# Gas spring and damping of a compressible squeeze film: limits and scaling

## Model and sign convention

I take a rigid strip of length $L$, width $W$ and area $A=LW$, parallel to a fixed wall at mean gap $h$. Its displacement is the real part of $x\,e^{i\omega t}$, with $x>0$ for an opening gap. The force $F$ on the strip is positive in the same direction, and I split it as

$$F=-(k+i\omega c)\,x ,$$

so $k$ is the gas spring and $c$ the damping coefficient.

The premises are:

- The gas is ideal and isothermal, with viscosity $\mu$ and ambient pressure $p_a$.
- The film is thin, $h\ll W$, so the pressure is uniform across the gap.
- The pressure varies along the width coordinate $y$ and not along $L$.
- The pressure equals $p_a$ at $y=\pm W/2$ and on the back of the strip.
- The walls are no-slip, gas inertia is dropped, and $|x|\ll h$. I relax these three premises one at a time below.

The volume flux per unit length is $-h^3p'/(12\mu)$. Mass conservation with density proportional to pressure gives

$$\partial_y\!\left(p\,h^3\,\partial_y p\right)=12\mu\,\partial_t(p\,h).$$

Writing the pressure as $p_a(1+Pe^{i\omega t})$ and keeping first order in $\varepsilon=x/h$, I get

$$W^2P''=is\,(P+\varepsilon),\qquad s=\frac{12\mu\omega W^2}{p_ah^2}.$$

With $P=0$ at the edges, the solution is

$$P=-\varepsilon\left[1-\frac{\cosh(2qy/W)}{\cosh q}\right],\qquad q=\frac{\sqrt{is}}{2}.$$

Averaging over the width gives the force:

$$F=-\frac{p_aA}{h}\,x\,G(s),\qquad G=1-\frac{\tanh q}{q}.$$

I write $G=K+iD$. Then

$$k=\frac{p_aA}{h}K,\qquad c=\frac{p_aA}{h\omega}D.$$

## What dimensional analysis gives

By linearity and uniformity along $L$, the quantity to find is $F/(Lx)$, which has the unit of pressure. It can depend on $p_a,\mu,\omega,W,h$. These six quantities contain three independent dimensions, so three groups remain:

$$\frac{Fh}{p_aAx},\qquad \frac{\mu\omega}{p_a},\qquad \frac Wh .$$

The thin-film equation contains the last two only in the combination $s$. That reduces the problem to one complex function of one real number.

The squeeze number $s$ compares the time for pressure to diffuse out of the film with the period. The pressure diffusivity is $p_ah^2/(12\mu)$, so $s=\omega W^2/(\text{diffusivity})$.

## Two exact forms of the response

For real arithmetic I set $b=\sqrt{s/2}$, so that $q=(1+i)b/2$. Separating real and imaginary parts gives

$$K=1-\frac{\sinh b+\sin b}{b(\cosh b+\cos b)},\qquad
D=\frac{\sinh b-\sin b}{b(\cosh b+\cos b)}.$$

The limits are easier to control with a cosine expansion. I expand $P$ in $\cos(n\pi y/W)$ with odd $n$. Each mode relaxes independently, with $\lambda_n=n^2\pi^2$, and contributes weight $8/\lambda_n$ to the mean pressure:

$$G=\sum_{n\ \mathrm{odd}}\frac{8}{\lambda_n}\,\frac{is}{is+\lambda_n}.$$

Hence

$$K=\sum_{n\ \mathrm{odd}}\frac{8}{\lambda_n}\frac{s^2}{s^2+\lambda_n^2},\qquad
D=\sum_{n\ \mathrm{odd}}\frac{8s}{s^2+\lambda_n^2}.$$

Every term of $K$ increases with $s$, and every term of $D/s$ decreases. At fixed geometry and gas, raising the frequency therefore stiffens the spring and lowers $c$.

## Small squeeze number: the film drains

Expanding the modal terms and summing the inverse powers of odd integers gives

$$K=\frac{s^2}{120}\left(1-\frac{31}{3024}s^2+\cdots\right),\qquad
D=\frac{s}{12}\left(1-\frac{17}{1680}s^2+\cdots\right).$$

The nearest poles of $G$ lie at $|s|=\pi^2$, so the power series converge for $s<\pi^2$. The first two terms carry more information than that. For any $s>0$,

$$\frac{1}{\lambda_n^2}-\frac{s^2}{\lambda_n^4}<\frac{1}{s^2+\lambda_n^2}<\frac1{\lambda_n^2}.$$

The leading term is therefore an upper bound and the two-term form a lower bound, for both $K$ and $D$.

Restoring dimensions at leading order:

$$c_0=\frac{\mu LW^3}{h^3},\qquad k_0=\frac65\,\frac{\mu^2\omega^2LW^5}{p_ah^5}.$$

Ambient pressure cancels from the damping. The spring comes from the small part of the gas that is compressed instead of expelled, which puts $p_a$ in its denominator.

The first correction reaches one tenth of the leading term at $s=$ 3.12 for the spring and $s=$ 3.14 for the damping.

## Large squeeze number: the gas is trapped

For large $b$ I use $\tanh q=1-2e^{-2q}+\cdots$. This gives

$$K=1-\frac1b+\frac{2e^{-b}}{b}(\cos b-\sin b)+\cdots,$$

$$D=\frac1b-\frac{2e^{-b}}{b}(\cos b+\sin b)+\cdots,\qquad \frac1b=\sqrt{\frac2s}.$$

The leading forces are

$$k_\infty=\frac{p_aLW}{h},\qquad
c_\infty=\frac{L\,p_a^{3/2}}{\sqrt{6\mu}\,\omega^{3/2}}.$$

The damping has lost both $W$ and $h$. The reason is an edge layer of depth

$$\delta=\frac Wb=h\sqrt{\frac{p_a}{6\mu\omega}}.$$

Gas flows in these layers, while the interior is compressed in phase with the motion. A wider strip adds interior and no further edge. A wider gap deepens the layer in proportion to $h$, which cancels the factor $1/h$ in the pressure amplitude.

The two corrections have different ranges. The spring correction $1/b$ falls to one tenth at $b=10$, or $s=$ 200. For the damping, the exponential term relative to $1/b$ is at most $2\sqrt2\,e^{-b}$. This bound falls to one tenth at $s=$ 22.3.

How does the film pass from the drained to the trapped regime? The plot shows $K$ and $D$ against $s$ for no-slip walls, without gas inertia and at small amplitude, together with their leading forms, each drawn up to the intersection of the two limits. The curves cross at $s=$ 10.1, close to the maximum of $D$; beyond it $D$ soon joins its large-$s$ form, while $K$ approaches 1 more slowly.

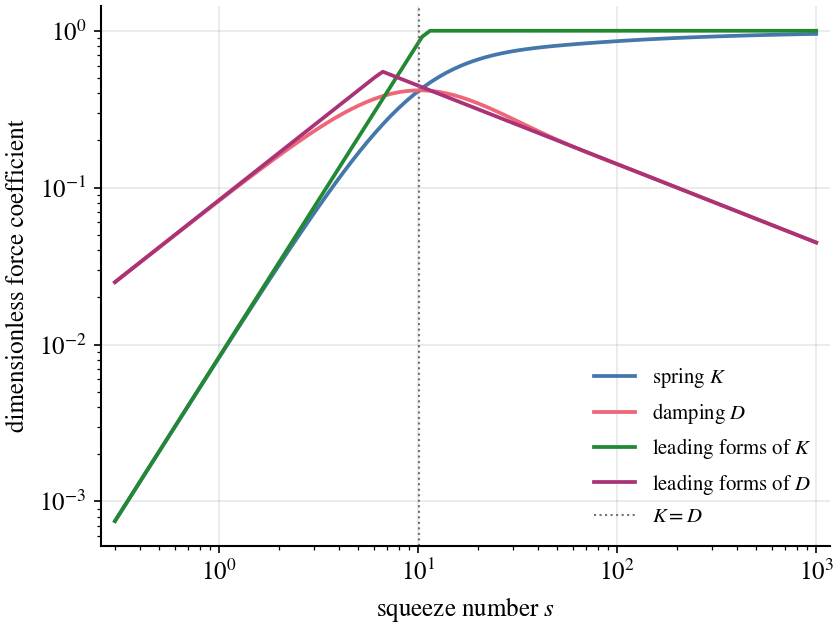

## Scaling in each parameter

The exponents below follow from the four leading forms, each parameter being varied with the others fixed.

| Parameter | $k$, small $s$ | $c$, small $s$ | $k$, large $s$ | $c$, large $s$ |
|---|---|---|---|---|
| $\mu$ | $2$ | $1$ | $0$ | $-1/2$ |
| $\omega$ | $2$ | $0$ | $0$ | $-3/2$ |
| $W$ | $5$ | $3$ | $1$ | $0$ |
| $h$ | $-5$ | $-3$ | $-1$ | $0$ |
| $p_a$ | $-1$ | $0$ | $1$ | $3/2$ |
| $L$ | $1$ | $1$ | $1$ | $1$ |

The exponent of $k$ in $p_a$ changes sign. Since $p_a\propto1/s$ at fixed $\mu,\omega,W,h$, the spring varies as $K/s$. On $1<b<4$ this function has its maximum at $s=$ 9.90.

## Where the crossovers lie

I distinguish three markers.

1. **Equal spring and damping force.** Setting $K=D$ gives $b(\cosh b+\cos b)=2\sinh b$. The root between $b=1$ and $b=4$ is at $s_\times=$ 10.1. The leading small-$s$ forms alone would put it at $s=10$.
2. **Largest loss per cycle.** The energy lost per cycle is $\pi\omega c|x|^2=\pi(p_aA/h)|x|^2D$. On $1<b<4$, $D$ peaks at $s=$ 10.2, where $D=$ 0.417.
3. **Intersection of the damping asymptotes.** Equating $s/12$ and $\sqrt{2/s}$ gives $s=288^{1/3}=$ 6.60.

## Slip at the walls

I now let the gas slip by $\ell\,\partial u/\partial n$ at each wall, with $n$ pointing into the gas. I assume the slip length $\ell$ equals the mean free path, defined through the viscosity:

$$\ell=\frac{\mu}{p_a}\sqrt{\frac{\pi k_BT}{2m}},\qquad \mathrm{Kn}=\frac{\ell}{h},$$

where $m$ is the molecular mass. With $z$ across the gap, the velocity is $u=-(p'/2\mu)[z(h-z)+\ell h]$. Its integral is the no-slip flux times $1+6\,\mathrm{Kn}$. The film equation keeps its form, with

$$s\ \to\ s_e=\frac{s}{1+6\,\mathrm{Kn}}.$$

At small $s$, slip divides $c$ by $1+6\,\mathrm{Kn}$ and $k$ by its square. At large $s$ it leaves the leading spring unchanged and multiplies $c$ by $\sqrt{1+6\,\mathrm{Kn}}$: easier flow deepens the edge layers. Slip therefore lowers the damping in one regime and raises it in the other.

## Gas inertia and the sign of the spring

Next I return to no-slip walls and keep the term $i\omega\rho u$ in the momentum equation, where $\rho$ is the ambient density. The new group is $R=\rho\omega h^2/\mu$. Solving for the velocity profile multiplies the viscous flux by

$$\Phi=\frac{3}{r^2}\left(1-\frac{\tanh r}{r}\right)=1-\frac{iR}{10}+\cdots,\qquad r=\frac{\sqrt{iR}}2 .$$

So $s$ becomes $s/\Phi$. To second order in the small quantities $s$ and $R$,

$$G=\frac{is}{12}+\frac{s(s-R)}{120}.$$

The in-phase force is a contest between compression and added mass. Their ratio is

$$\frac Rs=\frac{\rho p_ah^4}{12\mu^2W^2},$$

which does not contain the frequency. The in-phase coefficient vanishes at the gap

$$h_*=\left(\frac{12\mu^2W^2}{\rho p_a}\right)^{1/4}.$$

Within this expansion the film acts as a spring below $h_*$ and as added mass above it. Lowering the frequency reduces both effects equally and does not move the boundary.

## Finite amplitude in the drained regime

For $s\to0$ at fixed $\varepsilon=|x|/h<1$, the pressure change stays small compared with $p_a$. The film equation becomes $h(t)^3p''=12\mu\dot h$, and the instantaneous damping coefficient is $\mu LW^3/h(t)^3$. With $h(t)=h(1+\varepsilon\sin\theta)$ and $\theta=\omega t$, I define an effective coefficient by the work per cycle:

$$\frac{c_{\rm eff}}{c_0}=\frac1\pi\int_0^{2\pi}\frac{\cos^2\theta\,d\theta}{(1+\varepsilon\sin\theta)^3}=(1-\varepsilon^2)^{-3/2}=1+\frac32\varepsilon^2+\cdots .$$

The integral follows by one integration by parts and the derivative with respect to $\varepsilon$ of $\int_0^{2\pi}d\theta/(1+\varepsilon\sin\theta)=2\pi/\sqrt{1-\varepsilon^2}$. The increase reaches one tenth at $\varepsilon=$ 0.248.

## Numbers: an aluminium strip in hydrogen

The conditions are 100 kHz, 100 kPa (1 bar) and 300 K, with molecular mass 2.016 amu. I assume a model viscosity $\mu=$ 9 × 10⁻⁶ Pa s, a width of 100 µm, a length of 1 mm and a gap of 2 µm. The results belong to this model.

First, the groups:

- The no-slip squeeze number is $s=$ 1.70.
- The mean free path is 125 nm, so $\mathrm{Kn}=$ 0.0627 and $s_e=$ 1.23.
- The inertia number is $R=$ 0.0226, and $R/s=$ 0.0133.

The strip lies below the spring–damping crossover. With slip, the edge-layer depth $W/\sqrt{s_e/2}$ is 127 µm, which exceeds half the width, so the film has no trapped interior.

| Quantity | No slip | With slip |
|---|---|---|
| $K$ | 0.0233 | 0.0125 |
| $D$ | 0.137 | 0.101 |
| $k$ (N/m) | 116 | 62.3 |
| $c$ (N s/m) | 0.00109 | 8.05 × 10⁻⁴ |

With slip, $k/(\omega c)=K/D=$ 0.123: the force is mainly dissipative. The leading small-$s$ damping formula, evaluated with $s_e$, is too large, and the first relative correction is 1.5 percent.

To cross the regimes I vary the assumed width at fixed gap, with slip included. The last two columns are per unit area.

| $W$ (µm) | $s_e$ | $K$ | $D$ | $k/A$ (kPa/µm) | $c/A$ (Pa s/m) |
|---|---|---|---|---|---|
| 50 | 0.308 | 7.90 × 10⁻⁴ | 0.0257 | 0.0395 | 2040 |
| 100 | 1.23 | 0.0125 | 0.101 | 0.623 | 8050 |
| 200 | 4.93 | 0.162 | 0.330 | 8.11 | 2.63 × 10⁴ |
| 800 | 78.9 | 0.841 | 0.159 | 42.1 | 1.26 × 10⁴ |

The crossover $s_e=s_\times$ can be reached by changing one parameter of the original strip:

- In width, at 287 µm.
- In frequency, at 822 kHz.
- In gap, at 0.524 µm.

The gap value needs a quadratic because $\mathrm{Kn}$ also changes. With $H=W\sqrt{12\mu\omega/(p_as_\times)}$, the condition $h(h+6\ell)=H^2$ gives

$$h=\sqrt{H^2+9\ell^2}-3\ell .$$

There $\mathrm{Kn}=$ 0.239, and the value rests on the assumed slip law at that $\mathrm{Kn}$.

In the opposite direction, the no-slip inertia result gives $h_*=$ 5.89 µm. At that gap $s=R=$ 0.196, and wider gaps turn the gas spring into added mass.

Finally, I check whether compression of the metal competes with compression of the film. I assume a strip thickness $d=$ 2 µm, a [100] axis along the thickness, no lateral strain and a static load. Since the modal weights sum to one, $|G|<1$ and the mean film pressure is below $p_a|x|/h$. A uniform pressure of that bounding size changes the thickness by a fraction of $|x|$ equal to

$$\frac{p_a d}{C_{11}h}.$$

With the compiled room-temperature value $C_{11}=$ 106.75 GPa (Blaschke), this fraction is 9.37 × 10⁻⁷. In this loading model the gap, not the metal thickness, takes up the motion.